# Appendix: Transverse spin response of a spin-polarised electron gas

## Model, conventions and result

The model represents the electron gas of a (Cd,Mn)Te quantum well by one parabolic subband of area $A$. The magnetic field lies in the plane and acts on spin alone. The Mn moments are held fixed, and their uniform mean field is absorbed into an effective factor $g>0$. The bare spin splitting is then $Z=g\mu_BB>0$. Spin $\uparrow$ denotes the lower level, spin–orbit coupling is left out, and electrons of opposite spin repel through a contact interaction of strength $U>0$ (energy times area). Set $\hbar=1$, so that $\omega$ is an energy.

With densities $n_\sigma$ and $m=n_\uparrow-n_\downarrow>0$, the mean-field levels are

$$E_{k\uparrow}=\varepsilon_k+Un_\downarrow-\tfrac Z2,\qquad E_{k\downarrow}=\varepsilon_k+Un_\uparrow+\tfrac Z2 .$$

Their splitting is $\Delta=Um+Z$. The spin-flip operator and its response function are

$$D_q^\dagger=\sum_k c^\dagger_{k+q\downarrow}c_{k\uparrow},\qquad \chi^{+-}(q,\omega)=\frac iA\int_0^\infty dt\,e^{i(\omega+i0)t}\langle[D_q(t),D_q^\dagger(0)]\rangle .$$

Write $f_{k\sigma}$ for the Fermi occupation of $E_{k\sigma}$, and

$$a_k=f_{k\uparrow}-f_{k+q\downarrow},\qquad \Omega_k=E_{k+q\downarrow}-E_{k\uparrow},\qquad \chi_0(q,z)=\frac1A\sum_k\frac{a_k}{\Omega_k-z}.$$

Since $f$ decreases with energy, $a_k\Omega_k\ge0$; terms with $a_k=0$ are dropped. The state is assumed stable, $U\chi_0(q,0)<1$. The result is

$$\chi^{+-}=\frac{\chi_0}{1-U\chi_0},\qquad \chi^{+-}(0,\omega)=\frac{m}{g\mu_BB-\omega-i0},\qquad \int_{-\infty}^{\infty}\frac{d\omega}{\pi}\,\mathrm{Im}\,\chi^{+-}(q,\omega)=m .$$

## First derivation: summed bubbles and a contour

**The series.** Divide $A$ into cells of area $v$, which makes the contact energy $(U/v)\sum_i n_{i\uparrow}n_{i\downarrow}$. In each cell the anticommutation rules give

$$n_\uparrow n_\downarrow=n_\uparrow-(c_\uparrow^\dagger c_\downarrow)(c_\downarrow^\dagger c_\uparrow).$$

Summed over cells, the interaction is $(U/v)N_\uparrow-(U/A)\sum_qD_qD_q^\dagger$. Contractions inside one factor $D_qD_q^\dagger$, together with the one-body term, produce the mean-field levels. The random-phase approximation (RPA) keeps, beyond these, the contractions that link successive factors into a chain.

In imaginary time one bubble $\langle D_qD_q^\dagger\rangle$ contributes $A\chi_0$. Each interaction contributes $+U/A$, because the expansion of $\exp(-\int H_{\rm int}\,d\tau)$ reverses its sign. The $n!$ orderings of $n$ interactions cancel the $1/n!$ of the exponential. Hence

$$\chi^{+-}=\chi_0\sum_{n=0}^\infty(U\chi_0)^n=\frac{\chi_0}{1-U\chi_0}.$$

The series converges for large $|\mathrm{Im}\,z|$, since $|\chi_0|\le\sum_k|a_k|/(A|\mathrm{Im}\,z|)$. Analytic continuation carries the closed form to the other frequencies.

**The Larmor pole.** At $q=0$ every $\Omega_k$ equals $\Delta$, so $\chi_0=m/(\Delta-z)$ and

$$\chi^{+-}(0,z)=\frac{m}{\Delta-Um-z}=\frac{m}{Z-z}.$$

The last step is the self-consistency condition. The whole weight $m$ has moved from $\Delta$ to $Z$.

**No complex poles.** Suppose $U\chi_0(q,z)=1$ at $z=x+iy$ with $y\ne0$. The imaginary and real parts of this equation require

$$\sum_k\frac{a_k}{|\Omega_k-z|^2}=0,\qquad \frac UA\sum_k\frac{a_k\Omega_k}{|\Omega_k-z|^2}=1 .$$

Subtract the second from $U\chi_0(q,0)$ and use $|\Omega_k-z|^2-\Omega_k^2=|z|^2-2x\Omega_k$. The term in $x$ vanishes by the first condition, leaving

$$U\chi_0(q,0)-1=\frac{U|z|^2}{A}\sum_k\frac{a_k}{\Omega_k|\Omega_k-z|^2}>0 .$$

This contradicts stability. Thus $\chi^{+-}$ is analytic in the upper half-plane.

**The sum rule.** For large $|z|$, $\chi_0\to-m/z$, because $\sum_ka_k=Am$ at every $q$. The denominator tends to 1, so $\chi^{+-}\to-m/z$ as well. Integrate along a line just above the real axis and close the path with a large upper semicircle. The closed integral is zero and the semicircle contributes $-i\pi m$. The line therefore contributes $i\pi m$, whose imaginary part is the sum rule.

## Second derivation: torque and a sudden kick

**Equation of motion.** Apply the source $-h(t)D_q^\dagger$ plus its conjugate, and let $s=\langle D_q\rangle/A$. Time-dependent Hartree–Fock theory factorises the interaction energy density into $U(n_\uparrow n_\downarrow-|s(\mathbf r)|^2)$, where $s(\mathbf r)=\langle\psi_\uparrow^\dagger\psi_\downarrow\rangle$. Its derivative with respect to $s^*$ adds $Us$ to $h$. For $g_k=\langle c^\dagger_{k\uparrow}c_{k+q\downarrow}\rangle$, commutation with the mean-field Hamiltonian gives, to first order in $h$,

$$i\dot g_k=\Omega_kg_k-a_k(h+Us),\qquad s=\frac1A\sum_kg_k .$$

For $h\propto e^{-izt}$ with $\mathrm{Im}\,z>0$ this yields $g_k=a_k(h+Us)/(\Omega_k-z)$. Summation over $k$ gives $s=\chi_0(h+Us)$, hence $s/h=\chi_0/(1-U\chi_0)$.

**The Larmor pole from zero torque.** Let $n=n_\uparrow+n_\downarrow$. At each point the spin density matrix and the interaction potential are

$$r=\begin{pmatrix}n_\uparrow&s^*\\ s&n_\downarrow\end{pmatrix},\qquad V=U\begin{pmatrix}n_\downarrow&-s^*\\-s&n_\uparrow\end{pmatrix}=U(n\,\mathbb 1-r).$$

They commute, so the interaction exerts no torque on the spin. The kinetic energy commutes with the total spin. At $q=0$ the bare splitting and the source remain:

$$i\dot s=Zs-mh\quad\Longrightarrow\quad \frac sh=\frac{m}{Z-z}.$$

The splitting $\Delta$ has not been used. Summing the equation for $g_k$ over $k$ at $q=0$ gives $i\dot s=(\Delta-Um)s-mh$. Comparison of the two equations returns $\Delta=Um+Z$ as a consequence of spin rotation symmetry.

**Real modes.** Without a source, $i\dot g=Kg$ with $K=aM$, where $a=\mathrm{diag}(a_k)$ and

$$M_{kk'}=\frac{\Omega_k}{a_k}\delta_{kk'}-\frac UA .$$

The diagonal part of $M$ is positive and the other part has rank one. Therefore $M$ is positive definite exactly when $U\chi_0(q,0)<1$. Then $K$ is similar to the real symmetric matrix $M^{1/2}aM^{1/2}$, with real eigenvalues $\omega_j$ and orthonormal eigenvectors $v_j$. With $e=(1,1,\dots)^T$,

$$\chi^{+-}(q,z)=\frac1Ae^T(K-z)^{-1}a\,e=\sum_j\frac{W_j}{\omega_j-z},\qquad W_j=\frac{\omega_j}{A}\left(v_j^TM^{-1/2}e\right)^2 .$$

The weights are real, and $\mathrm{Im}\,\chi^{+-}=\pi\sum_jW_j\delta(\omega-\omega_j)$.

**The sum rule from a kick.** Let $h(t)=\lambda\delta(t)$. Integration of the equation of motion across $t=0$ gives $g_k(0^+)=i\lambda a_k$, hence $s(0^+)=i\lambda m$ at every $q$. The mode expansion of the same motion is $s(t)=i\lambda\sum_jW_je^{-i\omega_jt}$. At $t=0^+$ the two expressions give $\sum_jW_j=m$, which is the sum rule.

## Consequence for the spin-flip Raman line

Take the spin-flip part of the Raman operator proportional to $D_q^\dagger$. At zero temperature the golden rule then makes the Stokes spectrum proportional to $\mathrm{Im}\,\chi^{+-}(q,\omega)$ at $\omega>0$. At $q=0$ the model spectrum is one line at $Z$.

For finite $q$, let $m^*$ be the effective mass and $N_0=m^*/(2\pi\hbar^2)$ the density of states per spin. With both spin levels occupied at zero temperature, $m=N_0\Delta$ and $\Delta=Z/(1-UN_0)$. Define $E_F=n/(2N_0)$, $k_F=\sqrt{2\pi n}$, $\kappa=q/k_F$, $\delta=\Delta/E_F$ and $x=\omega/E_F$. The angular and radial integrals over the two Fermi discs give, below the spin-flip continuum,

$$\frac{\chi_0}{N_0}=1-\frac{\sqrt{\alpha^2-4\kappa^2(1+\delta/2)}-\sqrt{\beta^2-4\kappa^2(1-\delta/2)}}{2\kappa^2},$$

with $\alpha=\delta+\kappa^2-x$ and $\beta=\delta-\kappa^2-x$. Inside the continuum the roots are continued with $\omega\to\omega+i0$. A mode at $U\chi_0=1$ carries the weight $1/(U^2\,\partial\chi_0/\partial\omega)$.

The assumed parameters are $n=$ 3 × 10¹¹ cm$^{-2}$, $m^*=$ 0.1 $m_e$, $UN_0=$ 0.3, $Z=$ 2 meV and $q=$ 0.005 nm$^{-1}$. They give:

| Quantity of the model | Value |
|---|---|
| $E_F$ | 7.18 meV |
| Mean-field splitting $\Delta$ | 2.86 meV |
| Spin polarisation density $m$ | 5.97 × 10¹⁰ cm$^{-2}$ |
| Line at $q=0$ | 2 meV |
| Collective line at the chosen $q$ | 1.89 meV |
| Its share of $m$ | 0.834 |
| Share of the continuum | 0.166 |

At this $q$ the collective line lies below $Z$, and part of its weight has passed to the continuum. The two shares add up to one.

The collective line stays below the lower edge of the spin-flip continuum, but the gap between them narrows as $q$ grows. Both energies are plotted against $q$ for $n=$ 3 × 10¹¹ cm$^{-2}$, $m^*=$ 0.1 $m_e$, $UN_0=$ 0.3 and $Z=$ 2 meV. Towards $q=0$ the line approaches $Z$ and the edge approaches $\Delta$; both fall with increasing $q$, the edge more steeply.

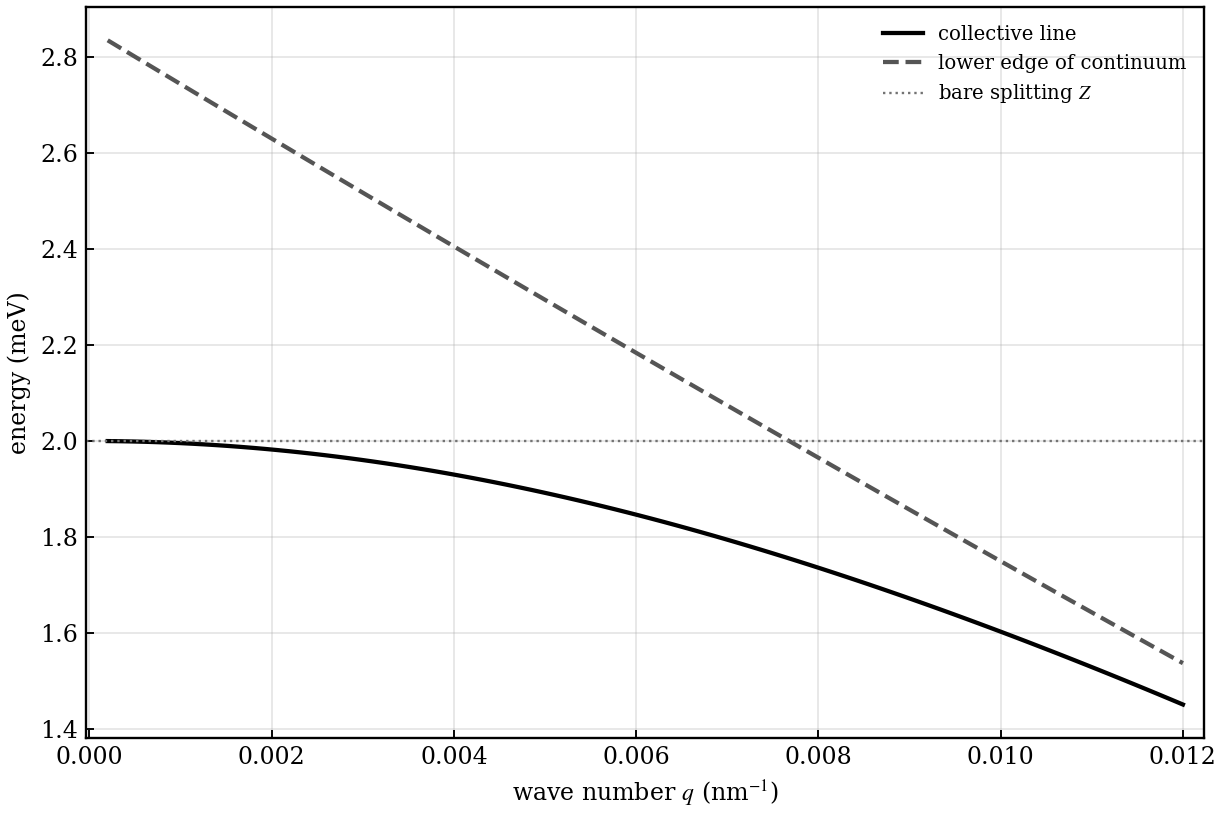

If $m$ stays finite as $B\to0$, the $q=0$ pole moves to zero energy with its weight intact: it is the Goldstone mode of the broken spin rotation symmetry. In the two-dimensional model with $UN_0<1$, $m=N_0Z/(1-UN_0)$ vanishes with $Z$, and the weight of the line vanishes too.

## What each route assumes

Both routes assume fixed Mn moments, a contact repulsion, no spin–orbit coupling, linear response about a uniform collinear state with thermal occupations, and $U\chi_0(q,0)<1$. At $q=0$ this inequality reads $Um/\Delta<1$ and follows from $Z>0$.

- **The first route** assumes that the chain of bubbles represents the interaction beyond the mean-field levels. It must be given $\Delta=Um+Z$: with any other splitting inserted, its pole would stand at $\Delta-Um$ and miss $Z$. Its sum rule rests on analyticity and the high-frequency limit.
- **The second route** assumes that the interaction energy factorises at all times as in Hartree–Fock theory. Its Larmor pole rests on the spin rotation symmetry of that energy, and its sum rule on the response immediately after a kick. It needs neither a perturbation series nor a contour.